# First-sound velocity from the moments of the Landau kinetic equation

## Statement

Consider a neutral normal Fermi liquid with particle mass $m$, number density $n$, Fermi momentum $p_F$, effective mass $m^*$, Fermi velocity $v_F=p_F/m^*$, symmetric Landau parameters $F_l^s$ and collision time $\tau$. Write

$$a_l=1+\frac{F_l^s}{2l+1},\qquad T_F=\frac{p_F^2}{2m^*k_B}.$$

Under the premises of the next section, a longitudinal wave of real wave number $q>0$ and complex angular frequency $\omega$ has three properties.

**Velocity.** As $|\omega|\tau\to0$, the deformation of the Fermi surface reduces to its Legendre components $l=0$ and $l=1$. The wave, called first sound, then obeys $\omega=\pm c_1q$, with

$$c_1^2=\frac{v_F^2}{3}\,(1+F_0^s)\left(1+\frac{F_1^s}{3}\right)=\frac{p_F^2\,(1+F_0^s)}{3mm^*}=\frac{1}{mn\kappa}.\tag{1}$$

Here $\kappa=n^{-1}\,\partial n/\partial P$ is the compressibility at zero temperature and $P$ is the pressure.

**Approach to the limit.** Relative to the component $l=0$, a component $l\ge2$ is at most of order $(|\omega|\tau)^{l-1}$. A mode with $|\omega|\tau<1$ satisfies

$$\left|\frac{\omega^2}{c_1^2q^2}-1\right|\le r\,\frac{|\omega|\tau}{1-|\omega|\tau},\qquad r=\frac{4a_2}{5a_0},\tag{2}$$

and for small $q$

$$\omega=\pm c_1q-i\gamma+O(q^3),\qquad \gamma=\frac{2}{15}\,a_1a_2\,v_F^2\,\tau\,q^2.\tag{3}$$

**Temperature.** At a temperature $0<T\ll T_F$, sound in local equilibrium travels at the adiabatic velocity $c_{\rm ad}$. Both $c_{\rm ad}$ and its isothermal counterpart $c_{\rm iso}$ tend to $c_1$ as $T\to0$, and to leading order

$$\frac{c_{\rm ad}^2-c_{\rm iso}^2}{c_1^2}=\frac{3\pi^2}{4}\,\frac{\Gamma^2}{1+F_0^s}\left(\frac{T}{T_F}\right)^2,\qquad \Gamma=\frac{d\ln T_F}{d\ln n}=\frac23-\frac{d\ln m^*}{d\ln n}.\tag{4}$$

## Premises and conventions

**P1. The liquid.** It is three-dimensional, homogeneous, isotropic and normal. It is Galilean invariant, so its momentum density equals $m$ times its particle current. The particles have $g$ equivalent, equally populated internal states, which move together in the wave. The symbol $\sum_{\mathbf p}$ stands for $g\int d^3p/(2\pi\hbar)^3$. The density and the density of states at the Fermi surface are

$$n=\frac{gp_F^3}{6\pi^2\hbar^3},\qquad N_0=\frac{gm^*p_F}{2\pi^2\hbar^3}=\frac{3n}{p_Fv_F}.\tag{5}$$

**P2. The interaction.** A change $\delta n_{\mathbf p}$ of the quasiparticle distribution changes the quasiparticle energy by $\delta\varepsilon_{\mathbf p}$. With $f^s$ the interaction function averaged over internal states, and $P_l$ the Legendre polynomials,

$$\delta\varepsilon_{\mathbf p}=\sum_{\mathbf p'}f^s_{\mathbf p\mathbf p'}\,\delta n_{\mathbf p'},\qquad N_0f^s_{\mathbf p\mathbf p'}=\sum_{l\ge0}F_l^s\,P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}')\tag{6}$$

on the Fermi surface. The forces have short range, so $f^s$ does not depend on $q$. The $a_l$ are bounded and positive; positivity is the Pomeranchuk stability condition.

**P3. The kinetic equation.** For $\hbar q\ll p_F$ and $\hbar|\omega|\ll k_BT\ll k_BT_F$ the distribution obeys the Landau equation with collision integral $I_{\mathbf p}$,

$$\frac{\partial n_{\mathbf p}}{\partial t}+\nabla_{\mathbf p}\varepsilon_{\mathbf p}\cdot\nabla_{\mathbf r}n_{\mathbf p}-\nabla_{\mathbf r}\varepsilon_{\mathbf p}\cdot\nabla_{\mathbf p}n_{\mathbf p}=I_{\mathbf p}.\tag{7}$$

**P4. The deformation.** The wave travels along $z$, is symmetric about that axis, and is treated to first order in its amplitude. With $n^0$ the equilibrium Fermi function and $x$ the cosine of the angle between $\mathbf p$ and the $z$ axis,

$$\delta n_{\mathbf p}=-\frac{\partial n^0}{\partial\varepsilon}\,\nu(x)\,e^{i(qz-\omega t)},\qquad \nu(x)=\sum_{l\ge0}\nu_lP_l(x).\tag{8}$$

The function $\nu$ is square integrable and has the dimension of energy; $\nu/v_F$ is the displacement of the Fermi surface in momentum space. Steps 1 to 6 work at zeroth order in $T/T_F$, where $-\partial n^0/\partial\varepsilon$ becomes $\delta(\varepsilon-\mu)$ and $\mu$ is the chemical potential.

**P5. The collisions.** The linearised collision integral has the form (8) with a function $C(x)$ in place of $\nu(x)$. Conservation of particle number removes the component $l=0$ of $C$, and conservation of momentum removes the component $l=1$. Energy is then conserved too, because each quasiparticle on the Fermi surface carries the same energy $\mu$. The other components are taken to relax with one time $\tau$:

$$C(x)=-\frac1\tau\sum_{l\ge2}\nu_lP_l(x).\tag{9}$$

**P6. Thermodynamics.** In Step 7 the liquid is in local equilibrium and dissipative fluxes are dropped. Its entropy is the Fermi-gas entropy of the quasiparticles, $m^*$ is a smooth function of $n$, and the free energy is kept through order $T^2$.

## Proof

### Step 1. Linearisation

In equilibrium the distribution and the energy do not depend on position. The gradients $\nabla_{\mathbf r}n_{\mathbf p}$ and $\nabla_{\mathbf r}\varepsilon_{\mathbf p}$ in (7) are therefore of first order. Their cofactors take the equilibrium values $\nabla_{\mathbf p}\varepsilon_{\mathbf p}=\mathbf v$ and $\nabla_{\mathbf p}n^0=\mathbf v\,\partial n^0/\partial\varepsilon$, which gives

$$\frac{\partial\,\delta n_{\mathbf p}}{\partial t}+\mathbf v\cdot\nabla_{\mathbf r}\left(\delta n_{\mathbf p}-\frac{\partial n^0}{\partial\varepsilon}\,\delta\varepsilon_{\mathbf p}\right)=I_{\mathbf p}.$$

By P4, a sum weighted with $-\partial n^0/\partial\varepsilon$ equals $N_0$ times an average over directions. The addition theorem for spherical harmonics gives

$$\int\frac{d\Omega'}{4\pi}\,P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}')\,P_k(x')=\frac{\delta_{lk}}{2l+1}\,P_l(x).$$

From here on the factor $e^{i(qz-\omega t)}$ is omitted. Inserting (8) into (6) yields

$$\delta\varepsilon(x)=\sum_l\frac{F_l^s}{2l+1}\,\nu_lP_l(x),\qquad \nu+\delta\varepsilon=\sum_la_l\nu_lP_l(x).\tag{10}$$

In the linearised equation the time derivative becomes $-i\omega$ and $\mathbf v\cdot\nabla_{\mathbf r}$ becomes $iqv_Fx$. Cancelling the common factor $-\partial n^0/\partial\varepsilon$ and multiplying by $i$ leaves

$$\omega\,\nu(x)-qv_F\,x\sum_la_l\nu_lP_l(x)=iC(x).\tag{11}$$

### Step 2. The moment equations

The recurrence $(2l+1)\,xP_l=(l+1)P_{l+1}+lP_{l-1}$ shows that multiplication by $x$ couples each component to its two neighbours. The coefficient of $P_l$ receives the weight $l/(2l-1)$ from component $l-1$ and the weight $(l+1)/(2l+3)$ from component $l+1$. The $P_l$ are orthogonal, so (11) holds for each coefficient separately:

$$\left(\omega+\frac{i\theta_l}{\tau}\right)\nu_l=qv_F\left[\frac{l}{2l-1}\,a_{l-1}\nu_{l-1}+\frac{l+1}{2l+3}\,a_{l+1}\nu_{l+1}\right].\tag{12}$$

Here $\theta_0=\theta_1=0$ and $\theta_l=1$ for $l\ge2$, and the first term in the bracket is absent for $l=0$. The lowest three equations are

$$\omega\nu_0=\tfrac13\,qv_F\,a_1\nu_1,\tag{13}$$

$$\omega\nu_1=qv_F\left(a_0\nu_0+\tfrac25\,a_2\nu_2\right),\tag{14}$$

$$\left(\omega+\frac i\tau\right)\nu_2=qv_F\left(\tfrac23\,a_1\nu_1+\tfrac37\,a_3\nu_3\right).\tag{15}$$

### Step 3. Conservation laws and the effective mass

The directional averages of $\nu$ and $x\nu$ are $\nu_0$ and $\nu_1/3$. The density change and the momentum density along $z$ are thus

$$\delta n=\sum_{\mathbf p}\delta n_{\mathbf p}=N_0\nu_0,\qquad J=\sum_{\mathbf p}p_z\,\delta n_{\mathbf p}=\tfrac13N_0p_F\nu_1.$$

Multiplied by $N_0$, equation (13) is the continuity equation $\omega\,\delta n=qj$, with the particle current

$$j=\tfrac13N_0v_F\,a_1\nu_1.$$

Galilean invariance requires $J=mj$ for arbitrary $\nu_1$. Hence $p_F=mv_Fa_1$, that is,

$$\frac{m^*}{m}=a_1=1+\frac{F_1^s}{3}.\tag{16}$$

Multiplied by $N_0p_F/3$, equation (14) is the momentum balance. Since $N_0p_Fv_F/3=n$ by (5), it reads

$$\omega J=q\Pi,\qquad \Pi=n\left(a_0\nu_0+\tfrac25\,a_2\nu_2\right),\tag{17}$$

where $\Pi$ is the change in the flux of $z$ momentum along $z$. The two conservation laws form a closed pair once $\nu_2$ is known.

### Step 4. A bound on the higher components

Introduce the rescaled amplitudes and couplings

$$y_l=\sqrt{\frac{a_l}{2l+1}}\;\nu_l,\qquad b_l=l\,\sqrt{\frac{a_{l-1}a_l}{4l^2-1}}\quad(l\ge1),\qquad b_0=0.$$

Multiplying (12) by $\sqrt{a_l/(2l+1)}$ makes the coupling symmetric:

$$\left(\omega+\frac{i\theta_l}{\tau}\right)y_l=qv_F\left(b_l\,y_{l-1}+b_{l+1}\,y_{l+1}\right).\tag{18}$$

The first two couplings satisfy

$$b_1^2=\frac{a_0a_1}{3},\qquad b_2^2=\frac{4a_1a_2}{15},\qquad \frac{b_2^2}{b_1^2}=\frac{4a_2}{5a_0}=r.$$

By P2 and P4 the $b_l$ are real and bounded, and $\sum_l|y_l|^2$ is finite.

Equation (18) is an eigenvalue problem for $\omega$. At $q=0$ it has the double eigenvalue $0$, belonging to $l=0$ and $l=1$, and the remaining spectrum lies at $-i/\tau$. The right side is a bounded operator proportional to $q$. By the perturbation theory of an isolated eigenvalue, two eigenvalues therefore go to zero with $q$, so modes with $|\omega|\tau<1$ exist at long wavelength.

For such a mode and for $k\ge2$, define $Y_k^2=\sum_{l\ge k}|y_l|^2$. Multiply (18) by the complex conjugate $\bar y_l$ and sum over $l\ge k$:

$$\left(\omega+\frac i\tau\right)Y_k^2=qv_F\left[b_k\,\bar y_k\,y_{k-1}+\sum_{l\ge k}b_{l+1}\left(\bar y_l\,y_{l+1}+\bar y_{l+1}\,y_l\right)\right].$$

The last sum is real. Taking the imaginary part and using $|y_k|\le Y_k$ gives

$$\left(\frac1\tau+\operatorname{Im}\omega\right)Y_k^2=qv_Fb_k\operatorname{Im}(\bar y_k\,y_{k-1})\le qv_Fb_k\,Y_k\,|y_{k-1}|.$$

The factor on the left is at least $(1-|\omega|\tau)/\tau$, which is positive. It follows that

$$Y_k\le\frac{qv_F\tau\,b_k}{1-|\omega|\tau}\,|y_{k-1}|.\tag{19}$$

For $k=2$, the equation $l=0$ of (18), $\omega y_0=qv_Fb_1y_1$, eliminates $y_1$:

$$Y_2\le\frac{b_2}{b_1}\,\frac{|\omega|\tau}{1-|\omega|\tau}\,|y_0|.\tag{20}$$

All components with $l\ge2$ together thus vanish relative to $y_0$ as $|\omega|\tau\to0$. The amplitude $y_0$ is not zero: if it were, (18) would give $y_1=0$, then $y_2=0$, and so on, and there would be no wave.

### Step 5. Velocity and damping

Multiply the equation $l=1$ of (18) by $qv_Fb_1$ and replace $qv_Fb_1y_1$ by $\omega y_0$. Division by $y_0$ gives

$$\omega^2=q^2v_F^2b_1^2\left(1+\frac{b_2}{b_1}\,\frac{y_2}{y_0}\right).\tag{21}$$

By (20) the second term in the bracket has a modulus of at most $r|\omega|\tau/(1-|\omega|\tau)$. As $|\omega|\tau\to0$, therefore, $\omega^2/q^2$ tends to

$$c_1^2=v_F^2b_1^2=\frac{v_F^2}{3}\,a_0a_1.$$

This proves the first form of (1) and the inequality (2). Substituting $v_F=p_F/m^*$ and $a_1=m^*/m$ from (16) gives the second form of (1). The limiting velocity contains neither $\tau$ nor any $F_l^s$ with $l\ge2$.

At fixed Landau parameters, (2) shows that $qv_F\tau$ is of the same order as $|\omega|\tau$, and that $|y_1/y_0|\to1$. Each application of (19) then supplies one more power of $|\omega|\tau$, so $y_l/y_0$ is at most of order $(|\omega|\tau)^{l-1}$ for $l\ge2$.

In (15) the term in $\nu_3$ is consequently of relative order $(|\omega|\tau)^2$. The term in $\nu_1$ equals $2\omega\nu_0$ by (13), and $(\omega+i/\tau)^{-1}=-i\tau\,[1+O(\omega\tau)]$. Hence

$$\nu_2=-2i\omega\tau\,\nu_0\,[1+O(\omega\tau)].\tag{22}$$

The definitions in Step 4 give $(b_2/b_1)\,y_2/y_0=(r/2)\,\nu_2/\nu_0$, so (21) becomes

$$\omega^2=c_1^2q^2\left[1-ir\omega\tau+O(\omega^2\tau^2)\right].$$

Take the square root and insert $\omega=\pm c_1q$ in the correction term. The result is $\omega=\pm c_1q-\tfrac i2rc_1^2q^2\tau+O(q^3)$. Because $\tfrac12rc_1^2=\tfrac{2}{15}a_1a_2v_F^2$, this is (3). With the time dependence in (8), the amplitude decays as $e^{-\gamma t}$. The ratio $\gamma/(c_1q)=\tfrac12rc_1q\tau$ vanishes with $q$.

### Step 6. The compressibility

Compress the liquid uniformly at $T=0$, so that the Fermi momentum grows by $\delta p_F$. This is a deformation of the form (8) with $q=0$ and $\nu=\nu_0=v_F\,\delta p_F$, and it changes the density by $\delta n=N_0\nu_0$.

The chemical potential is the quasiparticle energy at the Fermi surface, and it changes for two reasons. The surface moves along the spectrum, which adds $v_F\,\delta p_F=\nu_0$. The spectrum itself shifts by $F_0^s\nu_0$, according to (10). Thus

$$\delta\mu=a_0\nu_0,\qquad \frac{\partial\mu}{\partial n}=\frac{a_0}{N_0}.$$

The Gibbs–Duhem relation at zero temperature, $dP=n\,d\mu$, now gives

$$\kappa=\frac{N_0}{n^2a_0},\qquad \frac{1}{mn\kappa}=\frac{na_0}{mN_0}=\frac{p_F^2\,a_0}{3mm^*},\tag{23}$$

where (5) was used in the last equality. This proves the third form of (1), equivalently $mc_1^2=\partial P/\partial n$ at $T=0$.

For $\nu_2\to0$ the momentum flux in (17) becomes $\Pi=na_0\nu_0=n\,\delta\mu=\delta P$, so (14) turns into the linearised Euler equation. With the flow velocity $u=j/n$, Step 3 gives $\nu_1=mv_Fu$. In first sound the Fermi surface thus remains a sphere to first order in the amplitude: its radius changes by $\nu_0/v_F$ and its centre moves by $mu$.

### Step 7. Adiabatic and isothermal velocities

Let $e$ be the energy density and $s$ the entropy per particle. Under P6 the linearised conservation laws of number, momentum and energy are

$$\frac{\partial\,\delta n}{\partial t}=-n\frac{\partial u}{\partial z},\qquad mn\frac{\partial u}{\partial t}=-\frac{\partial\,\delta P}{\partial z},\qquad \frac{\partial\,\delta e}{\partial t}=-(e+P)\frac{\partial u}{\partial z}.$$

For a wave with $\omega\ne0$, the first and third give $\delta e=(e+P)\,\delta n/n$. Comparison with the thermodynamic identity $de=nT\,ds+(e+P)\,dn/n$ shows that $\delta s=0$. The first two laws then give a wave equation with velocity $c_{\rm ad}$, where

$$mc_{\rm ad}^2=\left(\frac{\partial P}{\partial n}\right)_s,\qquad mc_{\rm iso}^2=\left(\frac{\partial P}{\partial n}\right)_T.$$

The second relation defines the isothermal velocity.

To leading order in $T$, the density of states in the entropy is replaced by $N_0$. With $\xi=(\varepsilon-\mu)/k_BT$ and $n^0=1/(e^\xi+1)$,

$$ns=-N_0k_B^2T\int_{-\infty}^{\infty}\left[n^0\ln n^0+(1-n^0)\ln(1-n^0)\right]d\xi=\frac{\pi^2}{3}N_0k_B^2T.$$

Equation (5) gives $N_0/n=3/(2k_BT_F)$, so

$$s=\frac{\pi^2}{2}\,k_B\,\frac{T}{T_F(n)}.\tag{24}$$

The free energy per particle $\psi$ obeys $\partial\psi/\partial T=-s$, and integration gives $\psi=\psi_0(n)-\tfrac12sT$. At fixed $T$, equation (24) implies $n\,\partial s/\partial n=-\Gamma s$, with $\Gamma$ as defined in (4). The second form of $\Gamma$ given there follows from $p_F\propto n^{1/3}$. The pressure $P=n^2\,\partial\psi/\partial n$ is therefore

$$P=P(n,0)+\tfrac12\,\Gamma\,n\,s\,T.$$

The density derivative of the first term is $mc_1^2$ by Step 6. At fixed $T$, the second term is differentiated with $n\,\partial s/\partial n=-\Gamma s$. At fixed $s$, the ratio $T/T_F$ is constant by (24), so $n\,\partial T/\partial n=\Gamma T$. The two derivatives are

$$c_{\rm iso}^2=c_1^2+\frac{sT}{2m}\left[\Gamma(1-\Gamma)+n\frac{d\Gamma}{dn}\right],\qquad c_{\rm ad}^2=c_1^2+\frac{sT}{2m}\left[\Gamma(1+\Gamma)+n\frac{d\Gamma}{dn}\right].\tag{25}$$

Both corrections are proportional to $T^2$, and their difference is $\Gamma^2sT/m$. Inserting (24) and dividing by $c_1^2=2k_BT_F\,a_0/(3m)$, which is the second form of (1), proves (4).

## Illustration: a model of spin-polarised atomic deuterium

Model the gas as fermions of mass $m$ = 2.014 amu with fully polarised electron spins, at the density $n$ = 10¹⁹ cm$^{-3}$ and the temperature $T$ = 3 mK. The wave has the wavelength $2\pi/q$ = 0.5 mm. The following properties are assumed, and the results belong to the model they define:

- The gas is normal, with $g$ = 2 equivalent, equally populated nuclear-spin states.
- The Landau parameters are $F_0^s$ = −0.15 and $F_1^s$ = 0.04, with $F_l^s=0$ for $l\ge2$.
- The parameter $F_1^s$ varies with density as $n^{2/3}$.
- The collision time at this temperature is $\tau$ = 200 ns.

Equations (5), (16), (23), (1) and (3) give these values.

| Quantity | Value |
|---|---|
| Fermi wave number $p_F/\hbar$ | 0.667 nm$^{-1}$ |
| Mass ratio $m^*/m$ | 1.013 |
| Fermi velocity $v_F$ | 20.7 m/s |
| Fermi temperature $T_F$ | 52.8 mK |
| Compressibility $\kappa$ | 0.242 Pa$^{-1}$ |
| First-sound velocity $c_1$ | 11.11 m/s |
| Frequency $c_1q/2\pi$ | 22.2 kHz |
| Damping rate $\gamma$ | 1836 s$^{-1}$ |

The ratios required to be small are $T/T_F$ = 0.0568, $\hbar q/p_F$ = 1.9 × 10⁻⁵, $\hbar c_1q/k_BT$ = 3.6 × 10⁻⁴ and $c_1q\tau$ = 0.0279. By (22), the component $l=2$ has the relative size $|\nu_2/\nu_0|\approx$ 0.056.

Without interaction, (1) gives $p_F/(\sqrt3\,m)$ = 12.13 m/s at the same density. The assumed interaction lowers this velocity by the factor $\sqrt{a_0/a_1}$ = 0.916.

To compare (1) and (3) with a longer part of the hierarchy, keep (18) through $l=4$ and set $y_5=0$. With $w=\omega\tau$ and $K=qv_F\tau$, eliminating $y_4$, $y_3$ and $y_2$ in turn gives

$$w^2-\frac{K^2b_2^2\,w}{D(w)}=K^2b_1^2,\qquad D(w)=w+i-\cfrac{K^2b_3^2}{w+i-\cfrac{K^2b_4^2}{w+i}}.$$

The root near $Kb_1$ has a phase velocity $\operatorname{Re}\omega/q$ that exceeds $c_1$ by the fraction 2.8 × 10⁻⁴. Its damping rate is $-\operatorname{Im}\omega$ = 1834 s$^{-1}$. For this root the left side of (2) is 0.0263, below the bound of 0.0271 on the right side.

For the thermal terms, the assumed density dependence of $F_1^s$ gives $n\,da_1/dn=\tfrac23(a_1-1)$. Hence $\Gamma=2/(3a_1)$ = 0.658 and $n\,d\Gamma/dn=-4(a_1-1)/(9a_1^2)$ = −0.0058. The relative difference (4) of the squared velocities is 1.22 percent. By (25), the model has $c_{\rm iso}$ = 11.13 m/s, and its sound travels at $c_{\rm ad}$ = 11.20 m/s, which tends to $c_1$ = 11.11 m/s as $T\to0$.

The two velocities merge at $c_1$ as the gas is cooled, and on warming both rise above it as $T^2$, the adiabatic one about 4.9 times as much as the isothermal one. The curves show (25) against temperature for the model with $n$ = 10¹⁹ cm$^{-3}$, $F_0^s$ = −0.15 and $F_1^s$ = 0.04 held fixed. They presuppose local equilibrium, so at each temperature the wave must be long enough that $|\omega|\tau\ll1$.

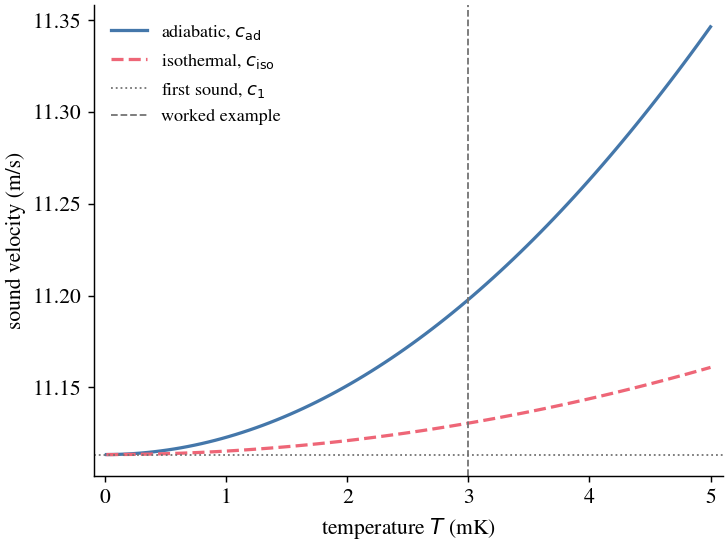

